# The Weibull slope of an oxide with exponentially distributed thinning

## Premises

**Student:** If a gate oxide breaks down at a time fixed by its thickness and its voltage, then transistors of one design should all fail together. Where does a distribution of lifetimes come from?

**Lecturer:** It comes from the defects, which differ from one transistor to the next. The derivation rests on four premises.

*Premise 1, stress.* An oxide of area $A$ and nominal thickness $X_0$ is held at a fixed temperature. From time zero a constant voltage $V>0$ acts across it, where $V$ is the drop over the oxide itself.

*Premise 2, life of a spot.* Each spot has an effective thickness $X$, which depends on neither time nor voltage. The spot breaks down at the time

$$\tau(X)=t_0\exp\left(\frac{GX}{V}\right). \tag{1}$$

The time $t_0$ and the field $G$ are positive constants, the same for all spots and voltages.

*Premise 3, defects.* Defects are points, and their number in a device follows a Poisson distribution with mean $\lambda=AD_0$. Each defect has a thinning $\delta>0$, drawn independently of the other defects and of their number. The mean number per unit area with thinning greater than $d$ is

$$D(d)=D_0\,e^{-d/L},\qquad d\ge 0, \tag{2}$$

where $L$ is the thinning length. A defect has $X=X_0-\delta$ if $\delta<X_0$, and $X=0$ otherwise. The rest of the oxide has $X=X_0$.

*Premise 4, weakest link.* Spots do not influence one another, and the device fails when its first spot breaks down.

**Student:** That seems to make every defect a geometric dent. What about a defect that weakens the oxide without removing any of it?

**Lecturer:** Equation (1) defines the effective thickness: a spot with life $\tau$ has $X=(V/G)\ln(\tau/t_0)$, whatever the cause of its weakness. At one voltage this is a change of variable. The physical content of Premise 2 is that the same $X$ describes the spot at every voltage considered.

**Student:** Is $D(d)$ the density of defects whose thinning equals $d$? Then I would have to integrate it, and a factor $L$ would appear.

**Lecturer:** It is already the integral. The density per unit area and per unit thinning is $-D'(\delta)=(D_0/L)e^{-\delta/L}$, and

$$\int_d^\infty \frac{D_0}{L}\,e^{-\delta/L}\,\mathrm{d}\delta=D_0\,e^{-d/L}.$$

Thus $D_0$ counts all defects per unit area. A single defect exceeds the thinning $d$ with probability $e^{-d/L}$, and its mean thinning is $L$.

We also need some conventions. The life of unthinned oxide, called the intrinsic life, is

$$t_i=\tau(X_0)=t_0\exp\left(\frac{GX_0}{V}\right). \tag{3}$$

A failure before $t_i$ is caused by a defect and is called extrinsic. The survival probability $S(t)$ is the probability that a device lives longer than $t$. The failed fraction is $F=1-S$, and the cumulative hazard is $H=-\ln S$. A Weibull law with slope $b$ and scale $\eta$ means

$$H=\left(\frac{t}{\eta}\right)^b,\qquad\text{that is,}\qquad \ln H=b\ln t-b\ln\eta. \tag{4}$$

The Weibull plot shows $\ln H$ against $\ln t$, with natural logarithms on both axes.

## From a time to a thinning

**Student:** If the mean thinning is $L$, why not put $X=X_0-L$ into equation (1) and call that the life?

**Lecturer:** By Premise 4 the life of a device is the shortest life among its spots. Since $\tau$ increases with $X$, that life is set by the largest thinning in the device, which is a different quantity from the mean. We need the probability that no defect passes a threshold.

To find the threshold, fix a time with $t_0\le t<t_i$. A spot has broken down by then if $\tau(X)\le t$. The logarithm is increasing and $G/V$ is positive, so this condition is equivalent to

$$X\le X_c(t)=\frac{V}{G}\ln\frac{t}{t_0}.$$

In the chosen interval $0\le X_c<X_0$. The unthinned oxide is therefore intact, and a defect has broken down if its thinning is at least

$$d_c(t)=X_0-\frac{V}{G}\ln\frac{t}{t_0}. \tag{5}$$

Call such a defect fatal at time $t$. Defects with $X=0$ are included, because their thinning satisfies $\delta\ge X_0\ge d_c$.

**Student:** Equation (2) counts thinnings greater than $d$, and you now want thinnings at least equal to $d_c$. Those are different events.

**Lecturer:** They differ by the event $\delta=d_c$, which has probability zero because the thinning has a continuous distribution. Each defect is therefore fatal with probability

$$p=\frac{D(d_c)}{D_0}=e^{-d_c/L}.$$

As time passes, $d_c$ moves down from $X_0$ toward zero, and milder defects become fatal.

## Counting the fatal defects

**Student:** I still do not know how many defects my device contains, so I cannot multiply their survival probabilities.

**Lecturer:** Suppose first that it contains $n$ of them. Their thinnings are independent, so none is fatal with probability $(1-p)^n$. Now weight this with the Poisson probability of $n$ and sum with the exponential series:

$$S=\sum_{n=0}^{\infty}e^{-\lambda}\frac{\lambda^n}{n!}(1-p)^n=e^{-\lambda}\,e^{\lambda(1-p)}=e^{-\lambda p}. \tag{6}$$

Taking the logarithm and using $\lambda=AD_0$ gives

$$H(t)=\lambda p=A\,D\big(d_c(t)\big). \tag{7}$$

The cumulative hazard is the mean number of fatal defects per device.

**Student:** Then why is that mean number not simply the failed fraction?

**Lecturer:** A device with two fatal defects contributes twice to the mean number but fails once. The failed fraction is $F=1-e^{-H}$, which is smaller than $H$ for $H>0$. Equation (6) required neither $\lambda$ nor $p$ to be small.

Now insert equations (2) and (5) into equation (7) and split the exponential:

$$H=AD_0\exp\left(-\frac{X_0}{L}+\frac{V}{GL}\ln\frac{t}{t_0}\right)=AD_0\,e^{-X_0/L}\exp\left(\frac{V}{GL}\ln\frac{t}{t_0}\right).$$

The identity $e^{b\ln y}=y^b$ turns the last factor into a power of time:

$$\boxed{-\ln S(t)=AD_0\,e^{-X_0/L}\left(\frac{t}{t_0}\right)^{b},\qquad b=\frac{V}{GL},\qquad t_0\le t<t_i.} \tag{8}$$

This has the Weibull form (4). The slope is dimensionless because $G$ is a field and $GL$ is a voltage.

**Student:** Two exponentials went in and a power law came out. Why does the slope contain neither the thickness nor the defect density?

**Lecturer:** Multiply the time by $e$. By equation (5) the threshold drops by the length $V/G$, wherever it started. By equation (2) each drop of $L$ multiplies the number of fatal defects by $e$. So $\ln H$ rises by $(V/G)/L$ for each unit of $\ln t$, and the slope is the ratio of these two lengths. The quantities $A$, $D_0$ and $X_0$ enter the prefactor, so they shift the line without tilting it.

## The ends of the line

**Student:** Your power law continues to all times, and your exponential tail allows thinnings larger than the oxide itself. Both look unphysical.

**Lecturer:** Those are the two limits stated in equation (8). From equation (3),

$$\left(\frac{t_i}{t_0}\right)^b=\exp\left(\frac{GX_0}{V}\cdot\frac{V}{GL}\right)=e^{X_0/L},$$

so the result can also be written

$$H=\lambda\left(\frac{t}{t_i}\right)^b. \tag{9}$$

As $t$ approaches $t_i$, $H$ approaches $\lambda$, the mean number of all defects. Continuing the formula further would count more defects than exist. At $t_i$ the unthinned oxide breaks down, and every remaining device fails.

At the other end, Premise 3 assigns $X=0$ to all thinnings of $X_0$ or more. Those defects break down together at $t_0$, and no spot breaks down earlier. The complete distribution is

$$S(t)=\begin{cases}1, & t<t_0,\\ \exp\left[-\lambda\,(t/t_i)^b\right], & t_0\le t<t_i,\\ 0, & t\ge t_i.\end{cases} \tag{10}$$

**Student:** That function has two jumps. Do the probabilities still add up to one?

**Lecturer:** Write $H_0=\lambda e^{-X_0/L}$ for the cumulative hazard at $t_0$. A fraction $1-e^{-H_0}$ fails at $t_0$. A fraction $e^{-H_0}-e^{-\lambda}$ fails along the Weibull line. The remaining fraction $e^{-\lambda}$, which is the Poisson probability of having no defect, fails at $t_i$. The three fractions sum to one.

**Student:** And is the scale $\eta$ the time by which a fraction $1-1/e$ has failed?

**Lecturer:** Comparing equations (4) and (9) gives

$$\eta=t_i\,\lambda^{-1/b}. \tag{11}$$

Your reading holds when $t_0\le\eta<t_i$, which means $1<\lambda\le e^{X_0/L}$. If $\lambda<1$, then $\eta$ exceeds $t_i$. In that case it still locates the line, but the extrinsic failures end before reaching that fraction.

## What a straight line implies

**Student:** Perhaps any distribution of thinnings would give a straight Weibull plot, and the exponential is a decoration.

**Lecturer:** We can test that, because the counting that led to equation (7) did not use the form of $D$. Take any positive, differentiable function $D(d)$ that decreases from $D_0$ toward zero. Then $\ln H=\ln A+\ln D(d_c)$, and equation (5) gives $\partial d_c/\partial\ln t=-V/G$. By the chain rule the local slope is

$$\frac{\partial\ln H}{\partial\ln t}=-\frac{V}{G}\,\frac{D'(d_c)}{D(d_c)}. \tag{12}$$

Suppose this equals a constant $b$ over some interval of time. Then $D'/D=-Gb/V$ over the interval of thinnings that $d_c$ sweeps, and integration gives $D\propto e^{-d/L}$ there, with $L=V/(Gb)$. Under the other premises, a straight section of the plot and an exponential section of $D$ therefore imply each other.

For a counterexample to your suggestion, take $D=D_0\exp(-d^2/\ell^2)$ with a fixed length $\ell$. Equation (12) gives the slope $2Vd_c/(G\ell^2)$. It falls as $d_c$ decreases with time, so that plot is curved.

## Failure rate, area and voltage

**Student:** Return to the exponential case. If $b<1$, a Weibull law has a falling failure rate. How can the rate fall when every spot is approaching its breakdown time?

**Lecturer:** The failure rate $r$ is a property of the surviving population. Between $t_0$ and $t_i$ it is

$$r(t)=-\frac{1}{S}\frac{\partial S}{\partial t}=\frac{\partial H}{\partial t}=\frac{H}{L}\cdot\frac{V}{Gt}=\frac{bH}{t}\propto t^{\,b-1}. \tag{13}$$

The factor $H/L$ is the mean number of defects per unit thinning at the threshold, and it grows as $t^b$. The factor $V/(Gt)$ is the speed at which the threshold moves, and it falls as $1/t$. The rate therefore falls for $V<GL$, is constant for $V=GL$, and rises for $V>GL$.

**Student:** For a lifetime projection I need the time at which a specified fraction $F$ has failed.

**Lecturer:** Set $H_F=-\ln(1-F)$ and require $H_0\le H_F<\lambda$, so that the answer lies on the line. Solving equation (9) for the time gives

$$t_F=t_i\left(\frac{H_F}{AD_0}\right)^{1/b}. \tag{14}$$

Multiplying the area by a factor $k$ divides $t_F$ by $k^{1/b}$, provided the new time also lies on the line. A smaller slope thus means a stronger dependence on area.

**Student:** I distrust a slope that depends on voltage. Should a higher voltage not shorten every life by one common factor, and so shift the line parallel to itself?

**Lecturer:** That would require the same effective thickness in every device. Insert equation (3) and $1/b=GL/V$ into equation (14) and collect the exponents:

$$t_F=t_0\exp\left(\frac{GX_F}{V}\right),\qquad X_F=X_0-L\ln\frac{AD_0}{H_F}. \tag{15}$$

Each failed fraction has its own thickness $X_F$, which is independent of voltage and smaller than $X_0$. The acceleration factor between the operating voltage $V$ and a higher test voltage $V_2$ is then

$$\frac{t_F(V)}{t_F(V_2)}=\exp\left[GX_F\left(\frac1V-\frac1{V_2}\right)\right]. \tag{16}$$

Earlier failures have smaller $X_F$ and are accelerated less, so the line steepens as the voltage rises. By equation (8) the lines for different voltages pivot about the point $t=t_0$, $H=H_0$.

The acceleration factor of unthinned oxide is equation (16) with $X_0$ in place of $X_F$. Applying that factor to an extrinsic test time overestimates $t_F(V)$ by the ratio of the two factors,

$$Q=\exp\left[G(X_0-X_F)\left(\frac1V-\frac1{V_2}\right)\right]>1. \tag{17}$$

## A numerical illustration

**Student:** What does all this give for a thermal SiO₂ gate oxide of 10 nm at 5 V, with a thinning length of 0.3 nm?

**Lecturer:** We treat it as a model oxide with the assumed parameters $G$ = 35 V/nm, $t_0$ = 1 × 10⁻¹¹ s and $D_0$ = 100 cm⁻², so the results belong to the model. Let the total gate area be 0.1 cm², which makes $\lambda$ = 10, and take a year as 3.156 × 10⁷ s.

The threshold moves by $V/G$ = 0.143 nm for each factor $e$ in time. Dividing by $L$ gives the Weibull slope

$b$ = 0.476.

The voltage is below $GL$ = 10.5 V, so the failure rate falls with time. The line starts at $t_0$ with $H_0$ = 3.34 × 10⁻¹⁴ and ends at $t_i$ = 2.52 × 10¹⁹ s. Its scale is $\eta$ = 2.00 × 10¹⁷ s, which lies between those ends. Equations (5) and (8) give the following values, with the last row at 10 years.

| Time $t$ (s) | $X_c$ (nm) | $d_c$ (nm) | Failed fraction $F$ |
|---|---|---|---|
| 1 | 3.62 | 6.38 | 5.78 × 10⁻⁹ |
| 1000 | 4.61 | 5.39 | 1.55 × 10⁻⁷ |
| 1 × 10⁶ | 5.59 | 4.41 | 4.16 × 10⁻⁶ |
| 3.16 × 10⁸ | 6.41 | 3.59 | 6.44 × 10⁻⁵ |

**Student:** Suppose I allow a failed fraction of 1 × 10⁻⁴ in 10 years. With such a long intrinsic life, can I enlarge the area tenfold, and project from a test at 8 V with the intrinsic acceleration factor?

**Lecturer:** Your allowed fraction corresponds to $X_F$ = 6.55 nm, and equation (15) gives $t_F$ = 25.2 years, which meets the requirement. Ten times the area divides this by 126 and leaves 0.200 years, which misses it.

The time $t$ runs along the logarithmic axis of this Weibull plot, which shows the mean number of fatal defects in the model oxide at 5 V and at 8 V, both for the original area of 0.1 cm². The two lines start from $H_0$ at $t_0$, and this number equals $H$ until it levels off at $\lambda$ = 10 at each voltage's own $t_i$, where every remaining device fails. The operating line crosses your allowed level $H_F$ to the right of the 10-year mark, while the steeper test line reaches it far earlier.

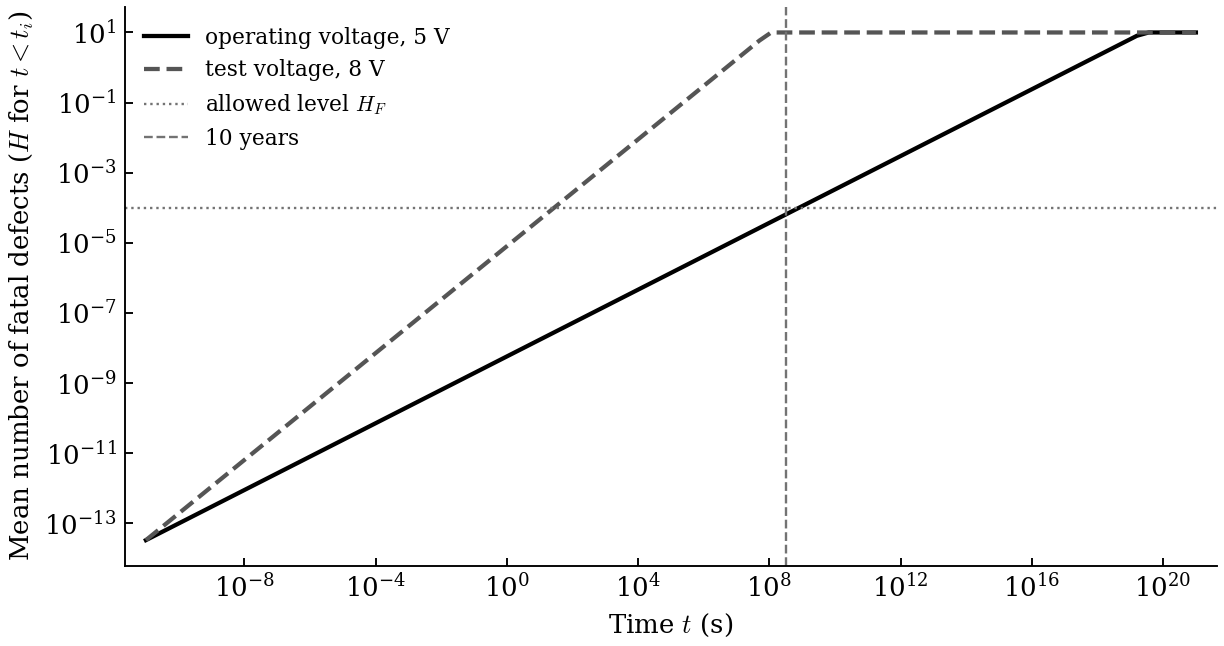

At the test voltage the slope rises to 0.762, and devices of the original area reach your fraction after 27.4 s. Equation (16) gives an acceleration factor of 2.90 × 10⁷, against 2.51 × 10¹¹ for unthinned oxide. The intrinsic factor would project 2.18 × 10⁵ years, overestimating the model's life of 25.2 years by the factor $Q$ = 8660.